# How do absorption, dispersion and linewidth of a conduction-electron resonance change as the microwave field is raised?

I am modelling the spin resonance of conduction electrons in small grains of a heavily doped n-type semiconductor. The grains are small enough that I take the microwave field to be the same at every electron. I have one longitudinal relaxation time $T_1$, one transverse relaxation time $T_2$ and one resonance frequency.

What are the steady-state values of the absorption signal, the dispersion signal and $M_z$ at any drive strength? At which drive is the absorption signal largest, how broad is the line there, and does the dispersion signal have a maximum too? If the absorption signal drops at high drive, do the grains then absorb less power?

I would like two derivations that do not lean on each other, so that I can see which assumptions carry the result.

---

# Answer

## Conventions and result

Let $\gamma=g\mu_B/\hbar>0$ be the magnitude of the electron's gyromagnetic ratio. The electron's moment is antiparallel to its spin, so the torque equation reads

$$\frac{d\mathbf M}{dt}=\gamma\,\mathbf B\times\mathbf M .$$

The static field $B_0$ points along $z$, the equilibrium magnetisation is $M_0\hat z$ with $M_0>0$, and $\omega_0=\gamma B_0$. The microwave field is circular and turns in the sense of free precession:

$$\mathbf B_1=B_1(\cos\omega t,\ \sin\omega t,\ 0),\qquad \omega_1=\gamma B_1>0,\qquad \Delta=\omega_0-\omega .$$

Let $\hat x'$ turn with $\mathbf B_1$, and let $\hat y'=\hat z\times\hat x'$. I write

$$\mathbf M=u\,\hat x'-v\,\hat y'+M_z\hat z .$$

Thus $u$ is in phase with the drive and $v$ lags it by a quarter turn. With

$$s=\omega_1^2T_1T_2,\qquad D=1+\Delta^2T_2^2+s,$$

the steady state is

$$v=\frac{M_0\,\omega_1T_2}{D},\qquad u=\frac{M_0\,\omega_1\Delta T_2^2}{D},\qquad M_z=\frac{M_0(1+\Delta^2T_2^2)}{D}. \tag{1}$$

Three statements about the line follow:

- At fixed $\omega_1$ the full width at half maximum of $v$, in units of frequency $\Delta/2\pi$, is $\sqrt{1+s}/(\pi T_2)$.
- The value of $v$ at the line centre is largest at $s=1$, where it equals $\tfrac12M_0\sqrt{T_2/T_1}$.
- The largest $u$ on the line tends to this same value as $s\to\infty$.

Here $M_0$, $T_1$ and $T_2$ are held fixed across the line.

The name "absorption" for $v$ comes from the work done by the drive. The energy per volume is $-\mathbf M\cdot\mathbf B$, so the changing field supplies power at the rate $-\mathbf M\cdot d\mathbf B/dt$. Since $d\mathbf B_1/dt=\omega B_1\hat y'$, this is

$$P=\omega B_1 v. \tag{2}$$

## Derivation 1: balance of the Bloch equations

**Equations of motion.** The Bloch equations add relaxation to the torque: $M_x$ and $M_y$ decay at the rate $1/T_2$, and $M_z$ returns to $M_0$ at the rate $1/T_1$. In axes that turn at $\omega$ about $z$, the torque becomes

$$(\gamma\mathbf B-\omega\hat z)\times\mathbf M=\boldsymbol\Omega\times\mathbf M,\qquad \boldsymbol\Omega=(\omega_1,0,\Delta).$$

Inserting the components $(u,-v,M_z)$ gives

$$\begin{aligned}
\dot u&=\Delta\,v-\frac{u}{T_2},\\
\dot v&=-\Delta\,u+\omega_1M_z-\frac{v}{T_2},\\
\dot M_z&=-\omega_1v-\frac{M_z-M_0}{T_1}.
\end{aligned}$$

The coefficients no longer depend on time.

**Every start leads to one steady state.** The difference $(a,b,c)$ between two solutions obeys the same equations without the $M_0$ term. The torque terms cancel in the change of its squared length:

$$\frac{d}{dt}(a^2+b^2+c^2)=-\frac{2(a^2+b^2)}{T_2}-\frac{2c^2}{T_1}.$$

The right side is negative unless the difference is zero, and the squared length decays at least as fast as $e^{-2t/T_{\max}}$, with $T_{\max}$ the larger of $T_1$ and $T_2$. All solutions therefore approach the same stationary one.

**Solving for it.** Setting the first derivative to zero gives

$$u=\Delta T_2\,v .$$

The second then becomes

$$v\,(1+\Delta^2T_2^2)=\omega_1T_2M_z ,$$

and the third gives

$$M_z=M_0-\omega_1T_1v .$$

Eliminating $M_z$ between the last two,

$$v\,(1+\Delta^2T_2^2+\omega_1^2T_1T_2)=M_0\omega_1T_2 ,$$

which is the first formula in (1). The relation $u=\Delta T_2v$ gives the second. For the third, $M_z=M_0-M_0s/D=M_0(D-s)/D$.

**Width.** At fixed $\omega_1$, $v$ is largest at $\Delta=0$, where $D=1+s$. It has half that value when $D=2(1+s)$, so

$$\Delta=\pm\frac{\sqrt{1+s}}{T_2}.$$

The distance between these two points is $2\sqrt{1+s}/T_2$ in angular frequency. Division by $2\pi$ gives $\sqrt{1+s}/(\pi T_2)$.

**Largest absorption signal.** From the definition of $s$, $\omega_1T_2=\sqrt{sT_2/T_1}$. The centre value is then

$$v_{\rm c}=M_0\sqrt{\frac{T_2}{T_1}}\;\frac{\sqrt s}{1+s},\qquad
\frac{d}{ds}\frac{\sqrt s}{1+s}=\frac{1-s}{2\sqrt s\,(1+s)^2}. \tag{3}$$

The derivative changes from positive to negative at $s=1$. The maximum is $\tfrac12M_0\sqrt{T_2/T_1}$.

**Largest dispersion signal.** At fixed $\omega_1$,

$$\frac{\partial u}{\partial\Delta}=M_0\omega_1T_2^2\,\frac{1+s-\Delta^2T_2^2}{D^2}.$$

The maximum lies at $\Delta T_2=\sqrt{1+s}$, where $D=2(1+s)$. Its height is

$$u_{\max}=\frac{M_0\omega_1T_2}{2\sqrt{1+s}}=\frac{M_0}{2}\sqrt{\frac{T_2}{T_1}}\sqrt{\frac{s}{1+s}}. \tag{4}$$

This grows with $s$ and tends to $\tfrac12M_0\sqrt{T_2/T_1}$.

## Derivation 2: precession interrupted by random events

This route solves no relaxation equation. It follows electrons that precess without loss between sudden events, and it averages over the time since the last event.

**The model.** Take $T_2\le T_1$. Each electron spin suffers two kinds of instantaneous event, at random times and at rates that do not depend on its state:

- *Reset*, at the rate $1/T_1$: the moment is drawn afresh from thermal equilibrium in $B_0$. The mean afterwards is $M_0\hat z$.
- *Dephasing*, at the rate $1/T_2-1/T_1$: the moment is turned about $z$ by a uniformly random angle. The mean transverse part vanishes and the mean $z$ part is kept.

Without a drive, a deviation of $M_z$ from $M_0$ survives until the first reset, with probability $e^{-t/T_1}$. A transverse mean survives until the first event of either kind, with probability $e^{-t/T_2}$. So $T_1$ and $T_2$ have their usual meaning.

**Motion between events.** After either kind of event the mean moment lies along $z$. In the turning axes it then rotates about $\boldsymbol\Omega=(\omega_1,0,\Delta)$ at the angular speed $\Omega=\sqrt{\omega_1^2+\Delta^2}$. With $\hat n=\boldsymbol\Omega/\Omega$, Rodrigues' rotation formula gives for a unit vector that starts along $z$

$$\hat z\cos\Omega\tau+(\hat n\times\hat z)\sin\Omega\tau+\hat n\,(\hat n\cdot\hat z)(1-\cos\Omega\tau).$$

Since $\hat n\times\hat z=-(\omega_1/\Omega)\hat y'$, its components in the $u,v,z$ convention are

$$\frac{\omega_1\Delta}{\Omega^2}(1-\cos\Omega\tau),\qquad
\frac{\omega_1}{\Omega}\sin\Omega\tau,\qquad
\frac{\Delta^2+\omega_1^2\cos\Omega\tau}{\Omega^2}.$$

**Average over the elapsed time.** The two rates add up to $1/T_2$. The time $\tau$ since the last event therefore has the probability density $e^{-\tau/T_2}/T_2$, whatever happened before that event. With $q=1+\Omega^2T_2^2$,

$$\langle\cos\Omega\tau\rangle=\frac1q,\qquad \langle\sin\Omega\tau\rangle=\frac{\Omega T_2}{q}.$$

Let $m\hat z$ be the mean magnetisation just after an event in the steady state. Then

$$u=m\,\frac{\omega_1\Delta T_2^2}{q},\qquad v=m\,\frac{\omega_1T_2}{q},\qquad M_z=m\,r,\qquad r=\frac{1+\Delta^2T_2^2}{q}. \tag{5}$$

The last formula uses $\Delta^2q+\omega_1^2=\Omega^2(1+\Delta^2T_2^2)$.

**Closing the loop.** A fraction $p=T_2/T_1$ of the events are resets. Because the rates do not depend on the state, an event finds the average magnetisation (5). Hence

$$m=pM_0+(1-p)\,r\,m .$$

From one event to the next, a deviation from this value of $m$ is multiplied by $(1-p)r$. This factor lies between 0 and 1 and is smaller than 1, so the steady state is reached from any start. Solving, and using $q-(1+\Delta^2T_2^2)=\omega_1^2T_2^2$,

$$m=\frac{pM_0\,q}{\omega_1^2T_2^2+p\,(1+\Delta^2T_2^2)}=\frac{M_0\,q}{D}.$$

The last step divides numerator and denominator by $p$. Putting $m$ into (5) cancels $q$ and gives all three formulas in (1).

**Width.** Factor the denominator:

$$D=(1+s)\left[1+\frac{\Delta^2T_2^2}{1+s}\right].$$

The driven line is a Lorentzian in which $T_2/\sqrt{1+s}$ stands in place of $T_2$. A Lorentzian $1/(1+\Delta^2\tau^2)$ has the full width $1/(\pi\tau)$ in frequency, which gives $\sqrt{1+s}/(\pi T_2)$.

**Both maxima from one ellipsoid.** The formulas in (1) satisfy

$$u^2+v^2=\frac{T_2}{T_1}\,M_z(M_0-M_z). \tag{6}$$

For every drive and detuning, the tip of $\mathbf M$ lies on this ellipsoid. The product $M_z(M_0-M_z)$ is at most $M_0^2/4$, with equality at $M_z=M_0/2$. Therefore

$$\sqrt{u^2+v^2}\le\frac{M_0}{2}\sqrt{\frac{T_2}{T_1}} .$$

Absorption reaches the bound if $u=0$ and $M_z=M_0/2$, that is, at $\Delta=0$ and $s=1$.

Dispersion cannot reach it at finite drive, because $v>0$. It comes arbitrarily close, however. For $s>1$ choose $\Delta T_2=\sqrt{s-1}$, so that $D=2s$ and

$$u=\frac{M_0}{2}\sqrt{\frac{T_2}{T_1}}\sqrt{1-\frac1s}.$$

The largest $u$ on the line lies between this value and the bound, and the two meet as $s\to\infty$. The two signals share one limit because both are components of a vector on the same ellipsoid.

## Does a falling signal mean less absorbed power?

No. At the line centre, (2) and (3) give

$$P_{\rm c}=P_\infty\frac{s}{1+s},\qquad P_\infty=\frac{\omega M_0}{\gamma T_1}.$$

The absorbed power rises steadily towards $P_\infty$. Beyond $s=1$ the signal $v=P/(\omega B_1)$ falls because $B_1$ grows faster than $P$.

For numbers, take a model grain with assumed values $T_1=$ 100 ns, $T_2=$ 50 ns and $g=$ 2. The absorption signal is then largest at $B_1=1/(\gamma\sqrt{T_1T_2})=$ 0.0804 mT. The bound $\tfrac12\sqrt{T_2/T_1}$ is 0.354, and the width for $s\to0$ is 6.37 MHz. Three drives give:

| $B_1$ (mT) | $s$ | width (MHz) | $v_{\rm c}/M_0$ | $u_{\max}/M_0$ | $P_{\rm c}/P_\infty$ |
|---|---|---|---|---|---|
| 0.02 | 0.0619 | 6.56 | 0.166 | 0.0853 | 0.0583 |
| 0.08 | 0.990 | 8.98 | 0.354 | 0.249 | 0.497 |
| 0.4 | 24.7 | 32.3 | 0.137 | 0.347 | 0.961 |

From the second row to the third, $v_{\rm c}$ falls while the absorbed power rises. In the third row the dispersion signal is the larger one. Equations (3) and (4) give $u_{\max}/v_{\rm c}=\tfrac12\sqrt{1+s}$, so this happens for $s>3$.

The plot below shows $v_{\rm c}/M_0$, $u_{\max}/M_0$ and $P_{\rm c}/P_\infty$ against $B_1$ for the same model grain, with $T_1=$ 100 ns, $T_2=$ 50 ns and $g=$ 2 held fixed. The absorption signal touches the bound 0.354 at $s=1$ and then falls, while the dispersion signal approaches the same bound from below. The absorbed power keeps rising towards $P_\infty$ throughout.

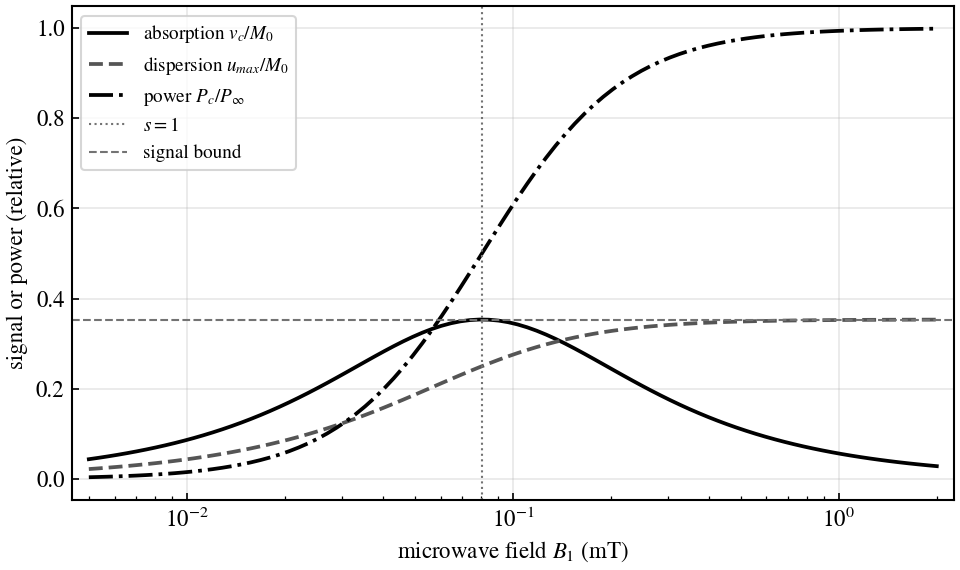

## What each route assumes

**Both routes** assume that:

- $B_0$ and $B_1$ are uniform over the grains, and all electrons share one $\omega_0$.
- The drive is circular. A linear field $2B_1\hat x\cos\omega t$ is the sum of two circular fields of amplitude $B_1$, and the formulas then require that the one turning against the precession be dropped.
- Relaxation leads to $M_0\hat z$, the equilibrium in $B_0$ alone, also while the drive is on.
- The magnetisation does not act back on the drive.

**Derivation 1** further assumes the Bloch equations themselves: linear relaxation with two constant rates. It needs no picture of what causes the relaxation, and its algebra holds for any positive $T_1$ and $T_2$.

**Derivation 2** does not postulate these equations. It assumes instantaneous, independent events at constant rates, with lossless precession about the full effective field in between. The dephasing rate $1/T_2-1/T_1$ must not be negative, which restricts this route to $T_2\le T_1$. For $T_1=T_2$ every event is a reset, so $m=M_0$, and the steady state is the plain average of a precessing vector over an exponentially distributed time.